# Long-range interaction of dilatation centres in a weakly anisotropic cubic crystal

## Premises and conventions

Two small particles sit coherently in an infinite cubic crystal. Linear elasticity holds, the particles have the elastic constants of the matrix, and the displacement vanishes at infinity. Freed from the matrix, particle $a$ ($a=1,2$) of volume $V_a$ would take the strain $\varepsilon_a\delta_{ij}$ relative to the matrix, so $\varepsilon_a$ is its linear misfit. The vector $\mathbf r$ joins the two centres and has direction cosines $(l,m,n)$ along the cube axes. Its length $r$ is large compared with the particle sizes, and the leading term in size over distance is kept.

Repeated indices are summed unless a sum is written out. The elastic constants are $C_{11}=C_{1111}$, $C_{12}=C_{1122}$ and $C_{44}=C_{1212}$. Define

$$P=C_{11}+2C_{12},\qquad D=C_{11}-C_{12}-2C_{44}.$$

An isotropic crystal has $D=0$. Weak anisotropy means $|D|\ll C_{44}$, and the expansion in $D$ is made at fixed $C_{11}$ and $C_{12}$.

## Interaction energy from the dilatation

Let $e(\mathbf x)=e^{(1)}+e^{(2)}$, where $e^{(a)}$ equals $\varepsilon_a$ inside particle $a$ and zero elsewhere. Cubic symmetry gives $C_{ijkl}\delta_{kl}=P\delta_{ij}$, so the stress is

$$\sigma_{ij}=C_{ijkl}\,\partial_l u_k-P e\,\delta_{ij},$$

and equilibrium, $\partial_j\sigma_{ij}=0$, reads

$$C_{ijkl}\,\partial_j\partial_l u_k=P\,\partial_i e. \tag{1}$$

The elastic energy is

$$E=\tfrac12\int\sigma_{ij}(\partial_j u_i-e\,\delta_{ij})\,d^3x .$$

Integration by parts removes $\int\sigma_{ij}\partial_ju_i\,d^3x$, because $\partial_j\sigma_{ij}=0$ and the surface term vanishes at infinity. With $\sigma_{ii}=P\,\nabla\!\cdot\mathbf u-3Pe$,

$$E=\tfrac12\int\left(3Pe^2-Pe\,\nabla\!\cdot\mathbf u\right)d^3x .$$

Equation (1) is linear, so $\mathbf u=\mathbf u^{(1)}+\mathbf u^{(2)}$. The particles do not overlap, hence $e^{(1)}e^{(2)}=0$, and the cross terms are

$$E_{\rm int}=-\frac P2\int\left(e^{(1)}\nabla\!\cdot\mathbf u^{(2)}+e^{(2)}\nabla\!\cdot\mathbf u^{(1)}\right)d^3x .$$

The two terms are equal. Indeed, multiplying (1) for $\mathbf u^{(1)}$ by $\mathbf u^{(2)}$ and integrating by parts gives

$$P\int e^{(1)}\nabla\!\cdot\mathbf u^{(2)}d^3x=\int C_{ijkl}\,\partial_ju^{(2)}_i\,\partial_lu^{(1)}_k\,d^3x,$$

whose right side is unchanged when the labels 1 and 2 are exchanged. For distant small particles, therefore,

$$E_{\rm int}=-P V_1\varepsilon_1\,(\nabla\!\cdot\mathbf u^{(2)})(\mathbf r). \tag{2}$$

## Dilatation in Fourier space

To leading order at large distance, particle 2 is a point source at the origin, $e^{(2)}=V_2\varepsilon_2\,\delta(\mathbf x)$. Write $\mathbf u(\mathbf x)=\int \mathbf u(\mathbf k)\,e^{i\mathbf k\cdot\mathbf x}d^3k/(2\pi)^3$ and $\mathbf k=k\mathbf q$ with $|\mathbf q|=1$. Equation (1) becomes

$$k^2A\,\mathbf u(\mathbf k)=-iPk\,\mathbf q\,V_2\varepsilon_2,\qquad A_{ik}=C_{ijkl}q_jq_l .$$

The transform of $\nabla\!\cdot\mathbf u$ is $i\mathbf k\cdot\mathbf u(\mathbf k)$, so

$$(\nabla\!\cdot\mathbf u^{(2)})(\mathbf r)=PV_2\varepsilon_2\int\frac{d^3k}{(2\pi)^3}\,g(\mathbf q)\,e^{i\mathbf k\cdot\mathbf r},\qquad g=\mathbf q\cdot A^{-1}\mathbf q. \tag{3}$$

For a cubic crystal the diagonal elements are $C_{11}q_i^2+C_{44}(1-q_i^2)$ and the off-diagonal ones $(C_{12}+C_{44})q_iq_k$. Both are contained in

$$A_{ik}=(C_{44}+Dq_i^2)\,\delta_{ik}+B\,q_iq_k,\qquad B=C_{12}+C_{44}\quad(\text{no sum}).$$

Let $A\mathbf x=\mathbf q$, so that $g=\mathbf q\cdot\mathbf x$. Component $i$ gives $x_i=(1-Bg)\,q_i/(C_{44}+Dq_i^2)$. Multiplication by $q_i$ and summation yield $g=(1-Bg)S$, or

$$g=\frac{S}{1+BS},\qquad \frac1g=B+\frac1S,\qquad S=\sum_i\frac{q_i^2}{C_{44}+Dq_i^2}. \tag{4}$$

## First order in the anisotropy

Put $\Sigma(\mathbf q)=q_1^4+q_2^4+q_3^4$. Since $\sum_iq_i^2=1$,

$$S=\frac1{C_{44}}-\frac{D\,\Sigma}{C_{44}^2}+O(D^2),\qquad \frac1S=C_{44}+D\,\Sigma+O(D^2).$$

With $C_{12}+2C_{44}=C_{11}-D$, equation (4) gives $1/g=C_{11}-D(1-\Sigma)+O(D^2)$, and thus

$$g(\mathbf q)=\frac1{C_{11}}+\frac{D}{C_{11}^2}\,[1-\Sigma(\mathbf q)]+O(D^2). \tag{5}$$

The terms independent of $\mathbf q$ transform into multiples of $\delta(\mathbf r)$ and contribute nothing at $r>0$. In particular, the interaction vanishes for $D=0$. What remains is the transform of $-D\,\Sigma/C_{11}^2$.

## Return to real space

Let $W(\mathbf r)$ be the inverse transform of $\Sigma(\mathbf q)=\sum_ik_i^4/k^4$. From $\nabla^2r=2/r$ and $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, the function $\psi=-r/(8\pi)$ satisfies $\nabla^4\psi=\delta(\mathbf r)$. Consider $w=\sum_i\partial_i^4\psi$. Its transform $\hat w$ obeys $k^4\hat w=\sum_ik_i^4$, so $\hat w$ and $\Sigma$ can differ only at $\mathbf k=0$, and $w-W$ is a polynomial in the coordinates. Away from the origin both $w$ and $W$ scale as $r^{-3}$ and decay, so this polynomial is zero and $W=w$.

Successive differentiation along $x$ gives

$$\partial_x^2r=\frac1r-\frac{x^2}{r^3},\qquad \partial_x^3r=-\frac{3x}{r^3}+\frac{3x^3}{r^5},\qquad \partial_x^4r=\frac{-3+18l^2-15l^4}{r^3}.$$

Adding the three axes and using $l^2+m^2+n^2=1$,

$$W(\mathbf r)=-\frac{9-15(l^4+m^4+n^4)}{8\pi r^3}=\frac{15}{8\pi r^3}\left(l^4+m^4+n^4-\frac35\right). \tag{6}$$

Equations (3), (5) and (6) give $\nabla\!\cdot\mathbf u^{(2)}=-PV_2\varepsilon_2D\,W/C_{11}^2$. Insertion in (2) gives the result

$$\boxed{E_{\rm int}=\frac{15}{8\pi}\,\frac{V_1V_2\,\varepsilon_1\varepsilon_2\,(C_{11}+2C_{12})^2D}{C_{11}^2\,r^3}\left(l^4+m^4+n^4-\frac35\right)} \tag{7}$$

to first order in $D$.

## Directions and angular average

The average of $l^4$ over the sphere is $\tfrac12\int_{-1}^{1}\mu^4d\mu=\tfrac15$. The three axes together give $\tfrac35$, so the angular average of (7) is zero.

Because $l^2+m^2+n^2=1$, the sum $l^4+m^4+n^4$ lies between $\tfrac13$, reached along $\langle111\rangle$, and 1, reached along $\langle100\rangle$. The bracket in (7) equals $\tfrac25$ along $\langle100\rangle$, $-\tfrac1{10}$ along $\langle110\rangle$ and $-\tfrac4{15}$ along $\langle111\rangle$.

The radial force is $-\partial E_{\rm int}/\partial r=3E_{\rm int}/r$, so a negative energy means attraction. For $D<0$ and misfits of like sign, the particles attract along $\langle100\rangle$ and repel along $\langle111\rangle$. At fixed distance the energy is lowest along $\langle100\rangle$, which favours pairs aligned with the cube axes. A change in the sign of $D$, or of one misfit, reverses these statements.

## All orders in $D$ along a cube axis

For $\mathbf r$ along $[001]$, let $\mu=q_3$ and let $\varphi$ be the azimuth of $\mathbf q$. Since $g$ is even in $\mathbf q$, the radial integral in (3) can be replaced by half the integral over all real $k$:

$$\frac12\int_{-\infty}^{\infty}k^2e^{ikr\mu}\,dk=-\pi\,\delta''(r\mu)=-\frac{\pi}{r^3}\,\delta''(\mu).$$

With (2) and (3) this gives

$$E_{\rm int}^{[001]}=\frac{P^2V_1V_2\varepsilon_1\varepsilon_2}{8\pi^2r^3}\int_0^{2\pi}\left.\frac{\partial^2g}{\partial\mu^2}\right|_{\mu=0}d\varphi. \tag{8}$$

Here $q_1^2=(1-\mu^2)\cos^2\varphi$ and $q_2^2=(1-\mu^2)\sin^2\varphi$. The first derivative of $S$ vanishes at $\mu=0$, so (4) yields

$$\left.\frac{\partial^2g}{\partial\mu^2}\right|_0=\frac{2}{(1+BS_0)^2}\left[\frac1{C_{44}}-\frac{C_{44}\cos^2\varphi}{(C_{44}+D\cos^2\varphi)^2}-\frac{C_{44}\sin^2\varphi}{(C_{44}+D\sin^2\varphi)^2}\right],$$

where $S_0$ is $S$ at $\mu=0$. To first order in $D$ the integral in (8) is $6\pi D/C_{11}^2$, which reproduces (7) along $[001]$.

## Illustration: two particles in an aluminium wiring line

One grain of an aluminium line is treated as an infinite crystal. The room-temperature constants compiled by D. N. Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $P=$ 228 GPa, $D=$ −10.3 GPa and $D/C_{44}=$ −0.365.

The model particles are two equal spheres with an assumed radius of 5 nm, an assumed linear misfit of 0.01 and an assumed centre distance of 50 nm. Each has the volume 524 nm³. Equation (7) then gives:

| Direction of $\mathbf r$ | $l^4+m^4+n^4-\tfrac35$ | $E_{\rm int}$ (meV) |
|---|---|---|
| $\langle100\rangle$ | $\tfrac25$ | −15.4 |
| $\langle110\rangle$ | $-\tfrac1{10}$ | 3.84 |
| $\langle111\rangle$ | $-\tfrac4{15}$ | 10.2 |

The model pair attracts along $\langle100\rangle$ and repels along the other two directions. For the same pair along $[001]$, equation (8) gives −13.0 meV, which is 0.844 times the first-order value. The higher orders in $D$ thus weaken the attraction along the cube axis and preserve its sign.

The interaction energy $E_{\rm int}$ from the first-order result (7) is plotted against the angle between $\mathbf r$ and $[001]$, for the aluminium constants and the model pair with radius 5 nm, misfit 0.01 and centre distance 50 nm. Attraction gives way to repulsion at 29.7° on the path towards $[110]$ and at 31.7° on the path towards $[010]$. The first path passes through the strongest repulsion at $[111]$ and stays repulsive up to $[110]$, while the second returns to attraction near the next cube axis.

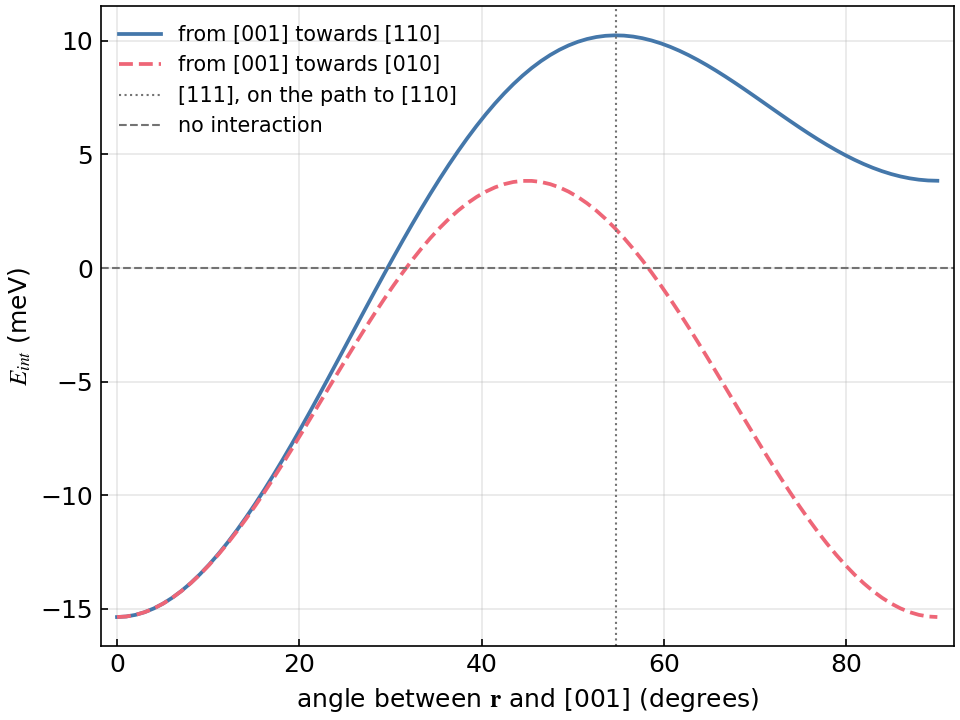

